Dear colleague,

The lowest drain voltage at which a floating-body transistor can hold itself in a conducting state is set by the peak $b_{\max}$ of its bipolar gain:

$$V_L=V_B\,(1+b_{\max})^{-1/m}.$$

Here $V_B$ is the breakdown voltage of the drain junction and $m$ is the exponent of its avalanche law. Between $V_L$ and $V_B$ there are two conducting states. At fixed voltage the one with the lower current is unstable and the one with the higher current is stable. All of this follows from a model with a single variable, the hole charge on the body, whose conducting states are the positive roots of a cubic.

## One node and its charge

Take an n-channel silicon-on-insulator (SOI) cell with its source grounded, its drain at the voltage $V$ and no contact to its p-type body. I count all currents as positive magnitudes and make four premises.

1. The state of the cell is the excess hole charge $Q\ge 0$ of the body, a continuous variable without noise. Gate voltage and temperature are fixed, and the gate induces no channel. There is no series resistance, and avalanche is the sole source of holes.

2. The charge drives an electron current $I=Q/\tau$ from the source into the drain junction. The transit time $\tau$ is a constant, assumed parameter.

3. The drain junction multiplies this current without delay by the factor

$$M=\frac{1}{1-(V/V_B)^m},\qquad 0\le V<V_B,\quad m>0, \tag{1}$$

whose argument is taken to be the drain voltage itself. The drain terminal therefore carries $I_D=MI$, and a hole current $(M-1)I$ flows back into the body. Please keep $I$ and $I_D$ apart: your meter reads $I_D$, while the formulas below are written in $I$.

4. Holes leave the body through three channels, proportional to $Q^{1/2}$, $Q$ and $Q^2$. Their total current $L$ defines the gain $b=I/L$:

$$L(I)=\frac{\sqrt{I_1I}+I+I^2/I_2}{b_0},\qquad b(I)=\frac{b_0}{1+\sqrt{I_1/I}+I/I_2}. \tag{2}$$

The constant $b_0$ is positive, and the currents $I_1$ and $I_2$ are positive, assumed parameters. None of the three depends on $V$.

The body gains holes by avalanche and loses them through $L$, so its equation of motion is

$$\frac{dQ}{dt}=(M-1)I-L(I)=I\left[M-1-\frac{1}{b(I)}\right]. \tag{3}$$

The off state $Q=0$ is a steady state at every voltage below $V_B$, since both the supply and the loss vanish there. A steady state with $I>0$, which I call a conducting state, requires the bracket to vanish:

$$b(I)\,(M-1)=1. \tag{4}$$

This is the open-base condition. It says that each hole lost from the body lets $b$ electrons pass, and that these make $b(M-1)$ new holes, which must come to one.

Both outer terms of $L$ are needed for two conducting states. Without the square-root channel $b$ falls monotonically with $I$, and without the quadratic channel it rises monotonically. In either case (4) has at most one solution at a given voltage.

## Reduction to a cubic

Introduce a unit of current, a pure number and a scaled variable:

$$I_*=\left(\frac{I_1I_2^2}{4}\right)^{1/3},\qquad a=\frac{I_*}{I_2}=\left(\frac{I_1}{4I_2}\right)^{1/3},\qquad y=\sqrt{\frac{I}{I_*}}. \tag{5}$$

The unit is chosen so that $\sqrt{I_1/I_*}=2a$. The loss current then becomes $L=(I_*/b_0)(2ay+y^2+ay^4)$, and the left side of (3) becomes $2\tau I_*\,y\,dy/dt$. For $y>0$ one factor of $y$ cancels, which leaves

$$t_0\frac{dy}{dt}=-P(y),\qquad P(y)=y^3-3\lambda y+2, \tag{6}$$

with

$$t_0=\frac{2b_0\tau}{a},\qquad \lambda=\frac{b_0(M-1)-1}{3a}. \tag{7}$$

The drain voltage enters through the single number $\lambda$. By (1), $\lambda$ rises monotonically from $-1/(3a)$ at $V=0$ to infinity as $V$ approaches $V_B$. The conducting states are the positive roots of $P$.

## The minimum latch voltage

The cubic can be rearranged as

$$P(y)=(y-1)^2(y+2)+3(1-\lambda)\,y. \tag{8}$$

The first term is non-negative for $y\ge0$ and vanishes at $y=1$, so there are three cases.

- For $\lambda<1$, $P$ is positive for all $y\ge 0$. There is no conducting state, and any stored charge drains away.
- For $\lambda=1$, $P$ has a double root at $y=1$, that is, at $I=I_*$. This point, where two steady states merge, is the fold.
- For $\lambda>1$, $P(0)=2$ is positive, $P(1)=3(1-\lambda)$ is negative, and $P$ is positive again at large $y$. There are thus two positive roots, $y_-<1<y_+$. The third root is negative, because the product of all three is $-2$.

Conducting states therefore exist if and only if $\lambda\ge1$. To express this through the gain, write (2) in the scaled variable:

$$b=\frac{b_0}{1+a\,(y^2+2/y)},\qquad y^2+\frac{2}{y}=3+\frac{(y-1)^2(y+2)}{y}.$$

The denominator is least at $y=1$. The fold thus lies at the peak of the gain, whose height is

$$b_{\max}=\frac{b_0}{1+3a}=\frac{b_0}{1+3\,(I_1/4I_2)^{1/3}}. \tag{9}$$

By (7), $\lambda\ge 1$ means $M-1\ge(1+3a)/b_0=1/b_{\max}$. Equation (1) gives $(V/V_B)^m=1-1/M$, so the condition becomes

$$V\ge V_L=V_B\,(1+b_{\max})^{-1/m}. \tag{10}$$

At the fold the drain terminal carries $I_D=(1+1/b_{\max})\,I_*$. The currents $I_1$ and $I_2$ enter $V_L$ through their ratio alone: scaling both by one factor scales $I_*$ by that factor and leaves $V_L$ unchanged. The transit time enters neither $V_L$ nor $I_*$.

## The two branches and their stability

For $\lambda\ge1$ put $y=2\sqrt\lambda\cos\theta$. The identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ turns $P=0$ into $\cos3\theta=-\lambda^{-3/2}$, and the two positive roots are

$$y_+=2\sqrt\lambda\,\cos\theta,\qquad y_-=2\sqrt\lambda\,\cos\!\left(\frac{2\pi}{3}-\theta\right),\qquad \theta=\frac13\arccos\!\left(-\lambda^{-3/2}\right). \tag{11}$$

The angle lies in the range $\pi/6<\theta\le\pi/3$, and the branch currents are $I_\pm=I_*y_\pm^2$. At a root, $3\lambda=y^2+2/y$, which decreases with $y$ below $y=1$ and increases above it. Raising the voltage therefore lowers $I_-$ and raises $I_+$.

Since $P$ has no quadratic term, its third root is $-(y_++y_-)$, and

$$P(y)=(y-y_+)(y-y_-)(y+y_++y_-). \tag{12}$$

At fixed voltage a small departure from a root evolves as $e^{st}$. Equation (6) gives $s=-P'(y)/t_0=-3(y^2-\lambda)/t_0$, and differentiating (12) puts the two rates in the form

$$s_-=+\frac{(y_+-y_-)(y_++2y_-)}{t_0},\qquad s_+=-\frac{(y_+-y_-)(2y_++y_-)}{t_0}. \tag{13}$$

For $\lambda>1$ every bracket is positive. The lower branch is unstable and the upper branch is stable.

The sign of (12) also settles the fate of large departures. Between the roots $P$ is negative, so $y$ grows toward $y_+$. Above $y_+$ it is positive, so $y$ falls back to $y_+$. Below $y_-$ it is again positive, and because $P(0)=2$ the variable reaches zero in a finite time and stays there.

For $V_L<V<V_B$ the cell is thus bistable, with the off state and the upper branch as its two stored values. The lower branch is the threshold between them: to set the cell you must supply a charge greater than $\tau I_-$. At $V_L$ itself, (8) shows that $y$ decreases on both sides of $y=1$. The fold state attracts from above and repels from below, so a conducting state that is stable against both signs of disturbance needs $V>V_L$.

Setting $y=0$ in (12) gives $y_+y_-(y_++y_-)=2$. In terms of currents this reads

$$\sqrt{I_+I_-}\,\left(\sqrt{I_+}+\sqrt{I_-}\right)=2I_*^{3/2}=I_2\sqrt{I_1}. \tag{14}$$

The right side contains neither $V$ nor $b_0$. If you find both branches at several voltages and convert the drain currents by $I=I_D/M$, a change of the left side with voltage rules out the gain law (2), provided premises 1–3 hold.

## Numbers for the cell

The given values for the SOI cell are $b_0$ = 50, $m$ = 4 and $V_B$ = 6 V. I add the assumed values $I_1$ = 1 µA, $I_2$ = 100 µA and $\tau$ = 50 ps, so the numbers that follow belong to this model cell.

Equation (5) gives $I_*$ = 13.6 µA and $a$ = 0.136. The peak gain (9) is $b_{\max}$ = 35.5, and the minimum latch voltage (10) is

$V_L$ = 2.441 V.

The drain current at the fold is 14.0 µA, and the time unit is $t_0$ = 36.8 ns. If you put $b_0$ in place of $b_{\max}$ in (10), you get 2.245 V. That is too low by 195 mV, because the gain does not reach $b_0$ at any current.

Equations (7), (11) and (13) give the following states at three voltages above $V_L$.

| $V$ (V) | $\lambda$ | $I_-$ (µA) | $I_+$ (µA) | $MI_+$ (µA) | growth time $1/s_-$ (ns) | decay time $-1/s_+$ (ns) |
|---|---|---|---|---|---|---|
| 2.45 | 1.06 | 8.33 | 21.3 | 21.9 | 27.8 | 23.8 |
| 2.6 | 2.03 | 1.52 | 70.9 | 73.5 | 6.39 | 3.85 |
| 3.0 | 5.73 | 0.184 | 227 | 242 | 2.15 | 1.12 |

At 2.6 V the threshold charge $\tau I_-$ amounts to 473 elementary charges, and the latched body holds 2.21 × 10⁴ of them.

Both times in the table lengthen as the voltage approaches $V_L$. To find the law, note from (8) that a root obeys $(y-1)^2=3(\lambda-1)\,y/(y+2)$. To leading order in $\lambda-1$, then, $y_\pm=1\pm\sqrt{\lambda-1}$. Equation (1) gives $dM/dV=mM(M-1)/V$, so to first order $\lambda-1=\kappa\,(V-V_L)$, with

$$\kappa=\frac{m\,(1+3a)\,(1+1/b_{\max})}{3a\,V_L}. \tag{15}$$

For our cell $\kappa$ = 5.82 per volt. The leading behaviour just above the fold is

$$\frac{I_\pm-I_*}{I_*}\simeq\pm2\sqrt{\kappa\,(V-V_L)},\qquad s_\pm\simeq\mp\frac{6}{t_0}\sqrt{\kappa\,(V-V_L)}. \tag{16}$$

The branches separate as the square root of the excess voltage, and the restoring rate of the latched state vanishes with the same power.

## A dip below the latch voltage

Let the cell be latched at a holding voltage above $V_L$, with roots $y_\pm$. Step the drain to a voltage below $V_L$, keep it there for a time $T$, and step it back. By (3) the charge is continuous across each step. During the dip $y$ falls monotonically from $y_+$, and afterwards the cell recovers if $y$ is still above $y_-$. The stored state therefore survives for $T<T_c$, where

$$T_c=t_0\int_{y_-}^{y_+}\frac{dy}{P(y)}. \tag{17}$$

The limits belong to the holding voltage, while $P$ is evaluated with the value $\lambda<1$ of the dip.

For $\lambda<1$ the cubic has one real root, $-r$, and it factors as

$$P(y)=(y+r)\left[\left(y-\frac r2\right)^2+w^2\right],\qquad 3\lambda=r^2-\frac2r,\qquad w^2=\frac2r-\frac{r^2}{4}.$$

Here $0<r<2$, and I take $w>0$. Cardano's formula gives $r=\rho+\lambda/\rho$ with $\rho=\left(1+\sqrt{1-\lambda^3}\right)^{1/3}$. Partial fractions then yield $T_c=t_0\,[G(y_+)-G(y_-)]$, where

$$G(y)=\frac{r}{2(1+r^3)}\left[\ln\frac{y+r}{\sqrt{(y-r/2)^2+w^2}}+\frac{3r}{2w}\arctan\frac{y-r/2}{w}\right]. \tag{18}$$

As the dip voltage approaches $V_L$ from below, $r\to2$ and $w^2/(1-\lambda)\to1$. The logarithms stay finite. The two arctangents differ by an angle that tends to $\pi$, because $y_-<1<y_+$. The prefactor tends to $1/9$, so the limiting form is

$$T_c\simeq\frac{\pi t_0}{3\sqrt{1-\lambda}}\qquad(\lambda\to1^-), \tag{19}$$

which no longer depends on the holding voltage. For a holding voltage of 2.6 V the two expressions give these times.

| Depth of dip below $V_L$ (mV) | $1-\lambda$ | $T_c$ from (18) (ns) | limiting form (19) (ns) |
|---|---|---|---|
| 1 | 0.00582 | 478 | 506 |
| 10 | 0.0579 | 134 | 160 |
| 100 | 0.545 | 30.1 | 52.2 |

The limiting form exceeds $T_c$ in all three rows, and their ratio is closest to one for the shallowest dip. If you locate the latch voltage with dips of a fixed length, you will find a value below $V_L$. For example, a dip of 10 mV below $V_L$ leaves the model cell latched provided it is shorter than 134 ns.

## Comparison with the general statement

Now keep the avalanche law (1) and the balance (3), but drop the special forms of the gain and of the stored charge. Let $Q(I)$ be any differentiable function with $dQ/dI>0$. Let $b(I)$ be positive and twice differentiable, tending to zero as $I\to0$ and as $I\to\infty$. Let it have a single peak $b_{\max}$ at a current $I_*$, with $b'>0$ below the peak and $b'<0$ above it; the prime now means $d/dI$.

Solving (4) for the voltage gives the curve of all conducting states and its slope:

$$V(I)=V_B\,[1+b(I)]^{-1/m},\qquad \frac{dV}{dI}=-\frac{V\,b'}{m\,(1+b)}. \tag{20}$$

The curve falls from $V_B$ to its minimum $V_B(1+b_{\max})^{-1/m}$ at $I_*$, and then rises back toward $V_B$. There is no conducting state below that minimum, and there are two at each voltage between it and $V_B$. This is (10), together with the count of roots that the cubic gave.

The drain voltage (20) is plotted against the electron current $I$ for the model cell, with $b_0$ = 50, $m$ = 4, $V_B$ = 6 V, $I_1$ = 1 µA and $I_2$ = 100 µA. With the full gain law (2), the lower branch on the left and the upper branch on the right meet at the minimum, $V_L$ = 2.441 V at $I_*$ = 13.6 µA. Without the square-root channel the curve only rises, and without the quadratic channel it only falls, so neither case gives two conducting states at one voltage.

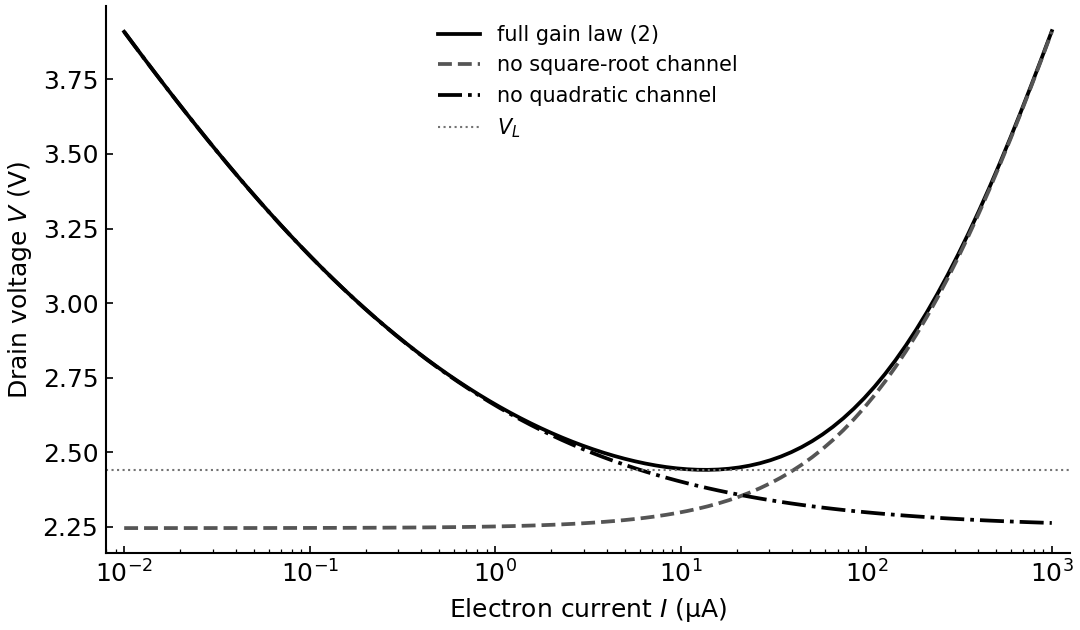

To test stability, linearise (3) at fixed voltage. The bracket vanishes in a conducting state, so the first-order change comes from the variation of $1/b$, and

$$s=\left(\frac{dQ}{dI}\right)^{-1}\frac{I\,b'}{b^2}. \tag{21}$$

The rate has the sign of $b'$. The lower branch, where the gain rises with current, is unstable, and the upper branch, where it falls, is stable. By (20), the stable branch is the one on which $V$ increases with $I$.

In the one-node model $dQ/dI=\tau$ and $Ib'/b^2=-(a/b_0)(y^2-1/y)$, so (21) becomes $s=-2(y^2-1/y)/t_0$. The cubic gave $s=-3(y^2-\lambda)/t_0$. Inserting $3\lambda=y^2+2/y$, which holds at a root, makes the two identical.

If $b''(I_*)<0$, expanding (20) to second order about the peak gives

$$V-V_L\simeq-\frac{V_L\,b''(I_*)}{2m\,(1+b_{\max})}\,(I-I_*)^2. \tag{22}$$

The gain (2) has $b''(I_*)=-3a\,b_{\max}/[2(1+3a)I_*^2]$. With this value (22) reads $(I-I_*)^2/I_*^2=4\kappa(V-V_L)$, in agreement with (16).

The formula for $V_L$, the position of the fold at the peak of the gain and the stability of the two branches thus hold for every cell that meets the general premises. The value $I_*=(I_1I_2^2/4)^{1/3}$, the peak height (9) and the relation (14) belong to the gain law (2). The times depend in addition on the storage law $Q=\tau I$. Another increasing $Q(I)$ leaves $V_L$ and $I_\pm$ where they are and multiplies each rate in (13) by $\tau/(dQ/dI)$, taken at the branch in question.

## Reaching the lower branch

The instability of the lower branch rests on holding the voltage fixed. Suppose instead that you force the drain current $I_D$, and that the drain node has no capacitance. The voltage then adjusts at once so that $MI=I_D$, which is possible for $0<I<I_D$. In the one-node model (3) becomes

$$\tau\frac{dI}{dt}=I_D-I-L(I). \tag{23}$$

By (2), $I+L(I)$ increases monotonically from zero without bound. Each forced current therefore has one steady state, and its rate $s=-(1+L')/\tau$ is negative. With the gain law (2), every point of the curve (20) is stable under this drive, including those with $I<I_*$. Stepping the forced current and recording the settled drain voltage traces both branches, and the minimum of that trace is the latch voltage: for the model cell, 2.441 V at a drain current of 14.0 µA.

With best regards